Dear colleague,

A core electron leaving an atom of your crystal can reach the detector directly or after scattering from a neighbour. The seven problems below derive the interference of these two paths: a peak along the bond, and a first-order ring around it.

**Conventions.** The emitter sits at the origin and the scatterer at $d\,\hat z$. The detector lies far away along the unit vector $\hat n$, at an angle $\theta$ from the bond. The time factor is $e^{-i\omega t}$, so $e^{ikr}/r$ is an outgoing wave. A plane wave of unit amplitude falling on the scatterer produces $f(\theta)\,e^{iks}/s$ at distance $s$ from it, with $f=|f|e^{i\psi}$ a length. $I_0$ is the intensity of the direct wave alone.

**Premises.** The electron scatters at most once, from a real, central, spin-independent potential of finite range. The wave reaching the scatterer is treated there as a plane wave. Inelastic damping and refraction at the surface are left out, so $\theta$ is the angle inside the crystal. The kinetic energy $E$ is counted inside the crystal, from the constant potential between the atoms, and is related to $k$ nonrelativistically.

## Problem 1: The length scale

*Find the wavelength of an electron with $E=$ 550 eV and compare it with the bond length $d=$ 2.56 Å.*

**Solution.** From $E=\hbar^2k^2/2m$ follow

$$k=\frac{\sqrt{2mE}}{\hbar},\qquad \lambda_e=\frac{2\pi}{k}.$$

This gives $k=$ 12.0 Å⁻¹ and $\lambda_e=$ 0.523 Å. The ratio that will set the ring angle is $\lambda_e/d=$ 0.204, and the phase gathered along the bond is $kd=$ 30.8 rad.

## Problem 2: Two paths to one detector

*Derive the intensity at angle $\theta$ for isotropic emission. Which part of the answer survives for a 2p level, whose emission depends on direction?*

**Solution.** Let the direct wave be $e^{ikr}/r$. At the scatterer its amplitude is $e^{ikd}/d$, so the scattered wave is

$$\frac{e^{ikd}}{d}\,f(\theta)\,\frac{e^{iks}}{s},\qquad s=\sqrt{r^2+d^2-2rd\cos\theta}.$$

For $r\to\infty$ the distance obeys $s-r\to-d\cos\theta$. In the denominator $s$ may be replaced by $r$ in this limit. The sum of both waves is therefore

$$\frac{e^{ikr}}{r}\left[1+\frac{f(\theta)}{d}\,e^{ikd(1-\cos\theta)}\right].$$

The scattered path is longer by $d(1-\cos\theta)$. Taking the squared modulus and dividing by that of the direct wave gives

$$\frac{I}{I_0}=1+\frac{2|f|}{d}\cos\Phi+\frac{|f|^2}{d^2},\qquad \Phi(\theta)=kd(1-\cos\theta)+\psi(\theta).$$

For a 2p level, let $A_j(\hat n)$ be the emission amplitude in channel $j$, where $j$ labels the magnetic and spin states whose intensities add. The direct term then carries $A_j(\hat n)$ and the scattered term $A_j(\hat z)$. At $\theta=0$ these coincide. Each channel is multiplied by the same factor $|1+f(0)/d|^2$, and so is their sum. The forward ratio thus holds for directional emission too, provided that some emission goes along the bond. At other angles I keep isotropic emission as a premise.

## Problem 3: The forward peak

*Express the forward intensity through the total cross section $\sigma$, and show that the interference favours a maximum along the bond.*

**Solution.** At $\theta=0$ the path difference vanishes, and

$$\frac{I(0)}{I_0}=\left|1+\frac{f(0)}{d}\right|^2 .$$

The scattering phase $\psi(0)$ remains. To find its sign, expand in partial waves with real phase shifts $\delta_l$:

$$f(\theta)=\frac1k\sum_l(2l+1)\,e^{i\delta_l}\sin\delta_l\,P_l(\cos\theta).$$

The integral of $P_lP_{l'}$ over $\cos\theta$ from $-1$ to $1$ is $2/(2l+1)$ for $l=l'$ and zero otherwise. Hence

$$\sigma=2\pi\int_0^\pi|f|^2\sin\theta\,d\theta=\frac{4\pi}{k^2}\sum_l(2l+1)\sin^2\delta_l .$$

Since $P_l(1)=1$, the imaginary part of $f(0)$ contains the same sum, which yields the optical theorem:

$$\operatorname{Im}f(0)=\frac{k\sigma}{4\pi}.$$

The forward intensity becomes

$$\frac{I(0)}{I_0}=\left(1+\frac{\operatorname{Re}f(0)}{d}\right)^2+\left(\frac{k\sigma}{4\pi d}\right)^2 .$$

If $\operatorname{Re}f(0)\ge0$ and $\sigma>0$, this exceeds 1: the neighbour enhances the emission along the bond.

Now move slightly off the bond and set $u=1-\cos\theta$. With $f$ held at its forward value,

$$\left.\frac{d(I/I_0)}{du}\right|_{u=0}=-2k|f(0)|\sin\psi(0)=-2k\operatorname{Im}f(0)=-\frac{k^2\sigma}{2\pi}.$$

This is negative for $\sigma>0$, so the growing path difference lowers the intensity on every side of the bond. The variation of $f$ itself adds a further term, which Problem 7 includes.

## Problem 4: The ring without a scattering phase

*Take $f$ real, positive and independent of angle. Where are the higher maxima?*

**Solution.** Now $\psi=0$, and the intensity is largest where the cosine equals 1:

$$kd(1-\cos\theta_n)=2\pi n,\qquad \cos\theta_n=1-\frac{n\lambda_e}{d},\qquad n\le\frac{2d}{\lambda_e}.$$

The condition contains no azimuth, so each order is a ring around the bond. With $1-\cos\theta=2\sin^2(\theta/2)$ it reads

$$\sin\frac{\theta_n}{2}=\sqrt{\frac{n\lambda_e}{2d}} .$$

Replacing the sine by its argument gives, for the first ring,

$$\theta_1\approx\sqrt{\frac{2\lambda_e}{d}} .$$

Because $\sin x<x$ for $x>0$, this estimate lies below the solution of the full condition. For the electron of Problem 1 the estimate is 36.6°, and the full condition gives 37.3°.

## Problem 5: What the scatterer does to the ring

*Restore $\psi(\theta)$ and the angular dependence of $|f|$. Does the condition $\Phi=2\pi n$ still locate the intensity maximum?*

**Solution.** The two waves are in phase where

$$kd(1-\cos\theta_n)+\psi(\theta_n)=2\pi n .$$

To give $n$ a meaning, fix the branch of $\psi$. For $\sigma>0$ the optical theorem makes $\operatorname{Im}f(0)$ positive, so $\psi(0)$ can be chosen between 0 and $\pi$. From there $\psi$ is followed continuously in $\theta$, as long as $f\neq0$. Solving for the path difference,

$$1-\cos\theta_n=\frac{\lambda_e}{d}\left(n-\frac{\psi(\theta_n)}{2\pi}\right).$$

A phase between 0 and $2\pi$ at the first ring therefore pulls it towards the bond.

Next write $a(\theta)=|f(\theta)|/d$ and differentiate:

$$\frac{d}{d\theta}\frac{I}{I_0}=2a'\cos\Phi-2a\,\Phi'\sin\Phi+2aa' .$$

At $\Phi=2\pi n$ this equals

$$2a'(1+a).$$

It vanishes if $a'=0$. Where $|f|$ falls with angle, the slope is negative, and the intensity is higher just inside $\theta_n$. The phase condition thus marks constructive interference, while the nearby intensity maximum is displaced inward. Both angles have to be distinguished when you fit a bond length.

## Problem 6: Thermal motion

*Let emitter and scatterer vibrate independently and harmonically, with mean square displacement $\langle u^2\rangle$ along each axis. How does the interference change?*

**Solution.** Let $\mathbf R$ be the vector from emitter to scatterer. The geometrical phase is $k(|\mathbf R|-\hat n\cdot\mathbf R)$. To first order in the change $\delta\mathbf R$ it shifts by

$$\delta\Phi=k(\hat z-\hat n)\cdot\delta\mathbf R,\qquad |\hat z-\hat n|^2=2(1-\cos\theta).$$

I keep this first-order phase shift and hold $f/d$ fixed. Each component of $\delta\mathbf R$ has variance $2\langle u^2\rangle$, because two independent atoms contribute. Hence

$$\langle\delta\Phi^2\rangle=4k^2\langle u^2\rangle(1-\cos\theta).$$

Harmonic displacements in thermal equilibrium are Gaussian, and for a Gaussian phase of zero mean $\langle\cos(\Phi+\delta\Phi)\rangle=e^{-\langle\delta\Phi^2\rangle/2}\cos\Phi$. The intensity becomes

$$\frac{I}{I_0}=1+\frac{2|f|}{d}\,e^{-2k^2\langle u^2\rangle(1-\cos\theta)}\cos\Phi+\frac{|f|^2}{d^2}.$$

At $\theta=0$ the damping factor is 1. To this order, the forward peak keeps its height while the interference on the ring weakens.

For $\langle u^2\rangle$ use the Debye model. A mode of frequency $\omega$ contributes the oscillator value $(\hbar/2M\omega)\coth(\hbar\omega/2k_BT)$. Averaging it with the normalised density $3\omega^2/\omega_D^3$, where $\hbar\omega_D=k_B\Theta$, gives

$$\langle u^2\rangle=\frac{3\hbar^2}{Mk_B\Theta}\left[\frac14+\left(\frac T\Theta\right)^2\int_0^{\Theta/T}\frac{x\,dx}{e^x-1}\right].$$

The term $1/4$ is the zero-point motion.

## Problem 7: Cu 2p$_{3/2}$ along the nearest-neighbour bond

*Apply the chain to a Cu 2p$_{3/2}$ electron of 550 eV, a bond of 2.56 Å and a temperature of 300 K.*

**Solution.** The geometry is fixed by Problem 1. The scattering amplitude needs phase shifts, for which I take a model scatterer:

$$\delta_l=\delta_0\,e^{-l/L}\quad(0\le l\le20),\qquad \delta_l=0\quad(l>20),$$

with assumed parameters $\delta_0=$ 2 rad and $L=$ 3. Results that contain $f$ belong to this model pair.

**Forward peak.** The partial-wave sum gives $\operatorname{Re}f(0)=$ 2.50 Å and $\operatorname{Im}f(0)=$ 1.38 Å. The optical theorem turns the latter into $\sigma=$ 1.45 Å². Then

$$\frac{I(0)}{I_0}=\left|1+\frac{f(0)}{d}\right|^2$$

equals 4.20. With the angular variation of $f$ included, the second derivative of the intensity at $\theta=0$ is negative, so the bond direction is a local maximum.

**Ring.** From the bond out to the first ring, $\operatorname{Im}f(\theta)$ stays positive in this model, which keeps $\psi$ between 0 and $\pi$. Solving $\Phi(\theta_1)=2\pi$ numerically with the full $f(\theta)$ gives $\theta_1=$ 31.2°, where $\psi=$ 1.83 rad. Inserting these into the phase condition,

$$kd(1-\cos\theta_1)+\psi(\theta_1)=2\pi,$$

the path contributes 4.45 rad and the scatterer supplies the rest. The magnitude $|f|$ falls with angle there, so the intensity maximum lies further in, at 30.7°, as Problem 5 requires.

**Temperature.** The compiled Debye temperature of Cu is 343 K (listed by Wikipedia). With an atomic mass of 63.546 amu, the Debye formula gives $\langle u^2\rangle=$ 0.00605 Å². At $\theta_1$ the interference term is multiplied by 0.777. The ring maximum drops from 1.39 to 1.32 in units of $I_0$, and its position moves to 30.5°.

The angle $\theta$ from the bond is varied in the plot of the model intensity $I/I_0$, for atoms at rest and at 300 K, with $E=$ 550 eV and $d=$ 2.56 Å held fixed. Both curves start from the same forward peak, while the ring is lower at 300 K. Both ring maxima lie well inside the vertical line, which marks the ring expected for $\psi=0$.

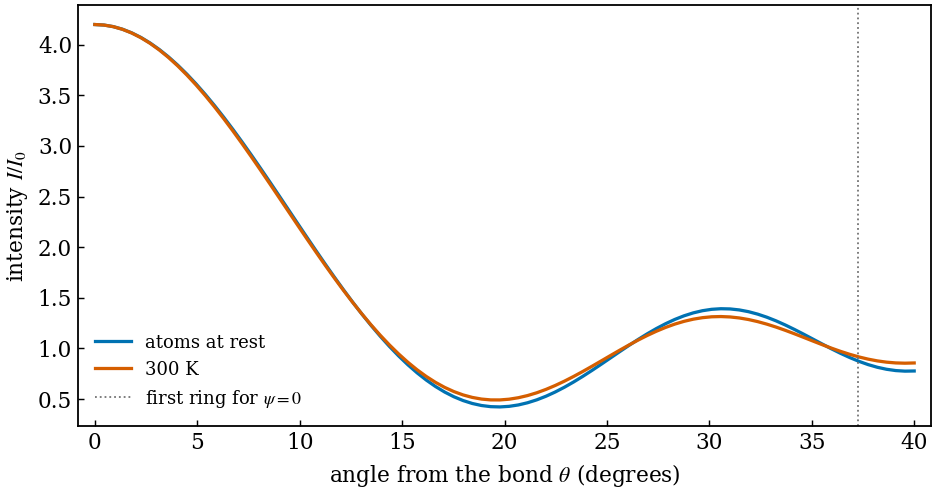

The angles compare as follows:

| Description of the first ring | Angle from the bond |
|---|---|
| $\sqrt{2\lambda_e/d}$ | 36.6° |
| Full path difference, $\psi=0$ | 37.3° |
| Waves in phase, model $\psi(\theta)$ | 31.2° |
| Intensity maximum, atoms at rest | 30.7° |
| Intensity maximum at 300 K | 30.5° |

In this model, with isotropic emission and refraction left out, the forward peak lies along the bond. The ring gives $d$ once $k$, the scattering amplitude and $\langle u^2\rangle$ are known. If you read the model's ring maximum at 300 K with $\psi$ set to zero, you would infer

$$d_{\rm app}=\frac{\lambda_e}{1-\cos\theta_{\max}},$$

which is 3.78 Å instead of 2.56 Å. The scattering phase must therefore enter the fit before this model ring can serve as a ruler.